Dear colleague,

Take your methane layer on graphite as a fluid of hard disks and change one condition at a time. Which way does its spreading pressure $P$ move, and how far, when

\begin{itemize}
\item[(a)] the temperature rises by 5\,\%,
\item[(b)] the coverage rises by 5\,\%,
\item[(c)] the disk diameter rises by 5\,\%,
\item[(d)] an attraction between the molecules is switched on,
\item[(e)] the attracting layer is then heated by 5\,\%?
\end{itemize}

In each case everything not named stays fixed. I first derive the one relation that answers all five, then read the signs from it, then compute the sizes.

\section*{The relation}

The premises are classical molecules, a smooth surface, a homogeneous isotropic fluid and a central pair potential $u(r)$. Let $\rho$ be the number density, $g(r)$ the pair distribution function and $\beta=1/(k_{\mathrm B}T)$. In $D$ dimensions the virial theorem reads
\begin{equation}
\frac{\beta P}{\rho}=1-\frac{\beta\rho}{2D}\int r\,u'(r)\,g(r)\,d^Dr .
\label{virial}
\end{equation}
Write $f(r)=e^{-\beta u(r)}$ and $g(r)=f(r)\,y(r)$. The function $y$ is an integral over the positions of all other molecules, with the factor $f$ of the chosen pair taken out. It is therefore continuous where $u$ jumps. Since $-\beta u'f=f'$, and since the unit sphere has the area $Dv_D$, where $v_D$ is the volume of the unit ball,
\begin{equation}
\frac{\beta P}{\rho}=1+\frac{\rho v_D}{2}\int_0^\infty r^D\,y(r)\,f'(r)\,dr .
\label{yform}
\end{equation}
For a potential made of steps at distances $r_i$, $f'$ is a sum of delta functions, and each of them contributes $r_i^D$ times the jump of $g$. With the packing fraction $\eta=\rho v_D(\sigma/2)^D$ for diameter $\sigma$,
\begin{equation}
\frac{\beta P}{\rho}=1+2^{D-1}\eta\sum_i\left(\frac{r_i}{\sigma}\right)^{D}\left[g(r_i^+)-g(r_i^-)\right].
\label{steps}
\end{equation}
Hard disks have $D=2$ and one step, at $\sigma$, inside which $g=0$:
\begin{equation}
\frac{\beta P}{\rho}=1+2\eta\,g(\sigma^+),\qquad \eta=\frac{\pi\rho\sigma^2}{4}.
\label{disks}
\end{equation}
A square well of depth $\varepsilon>0$ between $\sigma$ and $\lambda\sigma$ adds a second step:
\begin{equation}
\frac{\beta P}{\rho}=1+2\eta\left\{g(\sigma^+)-\lambda^2\left[g(\lambda\sigma^-)-g(\lambda\sigma^+)\right]\right\}.
\label{well}
\end{equation}

For the hard disks I assume the contact value of scaled-particle theory,
\begin{equation}
g(\sigma^+)=\frac{1-\eta/2}{(1-\eta)^2},\qquad
\frac{dg(\sigma^+)}{d\eta}=\frac{3-\eta}{2(1-\eta)^3}>0\quad(0<\eta<1),
\label{spt}
\end{equation}
which turns (\ref{disks}) into
\begin{equation}
P=\frac{\rho k_{\mathrm B}T}{(1-\eta)^2}.
\label{eos}
\end{equation}

\section*{The signs, by reasoning}

\textbf{(a) Heating.} For hard disks $f$ is 0 or 1 at every temperature. The weights of the configurations do not change, so neither does $g(\sigma^+)$ at fixed density. The bracket $1+2\eta g(\sigma^+)$ stays put, and $P$ rises in proportion to $T$.

\textbf{(b) More molecules.} Three factors grow together: the ideal pressure $\rho k_{\mathrm B}T$, the packing fraction $\eta$ and the contact value. The pressure rises more than in proportion to the coverage.

\textbf{(c) Larger disks.} The ideal pressure stays fixed, which weakens the response compared with (b). But $\eta$ grows as $\sigma^2$, which strengthens it. The sign is positive; whether (c) beats (b) has to be calculated.

\textbf{(d) Attraction.} Here it is tempting to argue that attraction brings more pairs into contact, that $g(\sigma^+)$ rises, and that the pressure rises with it. This omits the outer step. To see both steps, dilute the layer and keep $P$ through order $\rho^2$, so that $y=1$ in (\ref{well}). Then $g=e^{\beta\varepsilon}$ in the well and $g=1$ outside it. The contact value gains $e^{\beta\varepsilon}-1$, and the jump at the outer edge has the same size with the opposite effect. The outer jump carries the weight $\lambda^2>1$, so it wins, and the pressure falls. A repulsive shoulder, $\varepsilon<0$, reverses the sign.

\textbf{(e) Heating with attraction.} Heating lowers $e^{\beta\varepsilon}$ and so weakens the net pull found in (d). This adds to the proportional rise of (a). As long as $P$ is positive, it rises more than in proportion to $T$.

\section*{The sizes, by calculation}

I count coverage in molecules per $\sqrt3\times\sqrt3$ cell of the graphite surface. With the lattice constant $a=2.461$\,\AA\ (compiled value, Wikipedia, 300\,K), held fixed as the unit of coverage, one molecule per cell means
\begin{equation}
\rho_0=\frac{2}{3\sqrt3\,a^2},
\label{unit}
\end{equation}
or 6.36 molecules per nm$^2$. The starting state has coverage 0.5 and $T=120$\,K. For the diameter I assume $\sigma=3.7$\,\AA. This gives $\eta=0.342$, $g(\sigma^+)=1.91$ and $P=75.8$\,meV/nm$^2$. These pressures, and the responses below, belong to the model.

Logarithmic derivatives of (\ref{eos}) give the response to small changes:
\begin{equation}
\frac{\partial\ln P}{\partial\ln T}=1,\qquad
\frac{\partial\ln P}{\partial\ln\rho}=\frac{1+\eta}{1-\eta},\qquad
\frac{\partial\ln P}{\partial\ln\sigma}=\frac{4\eta}{1-\eta}.
\label{slopes}
\end{equation}
At the starting state the last two are 2.04 and 2.08. They settle the open point in (c): the diameter acts more strongly than the coverage when $4\eta>1+\eta$, that is, when $\eta>1/3$. Your layer, in this model, lies just on that side.

The plot below shows the three responses of (\ref{slopes}) for hard disks against the packing fraction, with your starting state marked at $\eta=0.342$. In a dilute layer the diameter matters least of the three, but its curve climbs fastest and overtakes that of the coverage just before the mark.

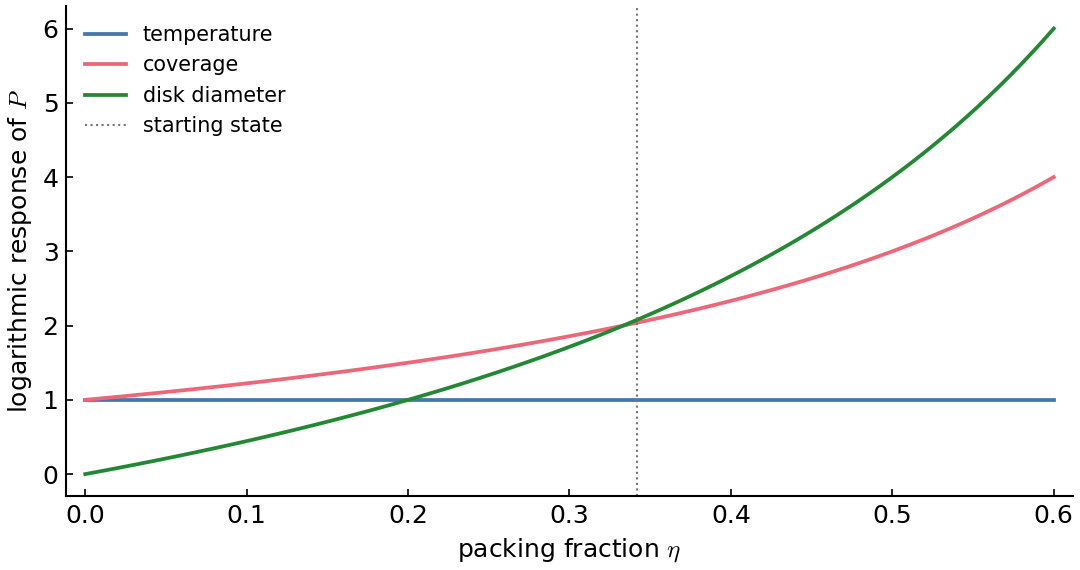

For a finite fractional change $s$, (\ref{eos}) gives the pressure ratios
\begin{equation}
\left.\frac{P'}{P}\right|_{\rho}=(1+s)\left[\frac{1-\eta}{1-(1+s)\eta}\right]^2,\qquad
\left.\frac{P'}{P}\right|_{\sigma}=\left[\frac{1-\eta}{1-(1+s)^2\eta}\right]^2,
\label{finite}
\end{equation}
where the subscript names the quantity that is changed.

For (d) and (e) the coverage is 0.05, at the same starting temperature and diameter. I assume a well of depth $\varepsilon=10$\,meV and range $\lambda=1.5$. Through order $\rho^2$ in the pressure, (\ref{well}) becomes
\begin{equation}
\frac{\beta P}{\rho}=1+2\eta\left[1-(\lambda^2-1)\left(e^{\beta\varepsilon}-1\right)\right].
\label{dilute}
\end{equation}
Without the well, $\beta P/\rho=1.07$; with it, $\beta P/\rho=0.929$. The attraction thus takes the layer from above the ideal pressure to below it. Differentiating (\ref{dilute}) at fixed density gives
\begin{equation}
\frac{\partial\ln P}{\partial\ln T}=1+\frac{2\eta(\lambda^2-1)\,\beta\varepsilon\,e^{\beta\varepsilon}}{\beta P/\rho},
\label{heat}
\end{equation}
which exceeds 1 for positive pressure, as argued in (e).

The five answers are:

\begin{center}
\begin{tabular}{llr}
\hline
Start & Change & Change of $P$ in \% \\
\hline
hard disks, coverage 0.5 & (a) $T$ up by 5\,\% & $+$5 \\
hard disks, coverage 0.5 & (b) coverage up by 5\,\% & $+$10.7 \\
hard disks, coverage 0.5 & (c) diameter up by 5\,\% & $+$11.6 \\
hard disks, coverage 0.05 & (d) well switched on & $-$13.0 \\
square well, coverage 0.05 & (e) $T$ up by 5\,\% & $+$6.14 \\
\hline
\end{tabular}
\end{center}

Rows (a) and (e) offer you a test of the model. At fixed coverage, hard disks give a straight line through the origin when $P$ is plotted against $T$. In the dilute layer with a well, $P/T$ rises with $T$.

With best regards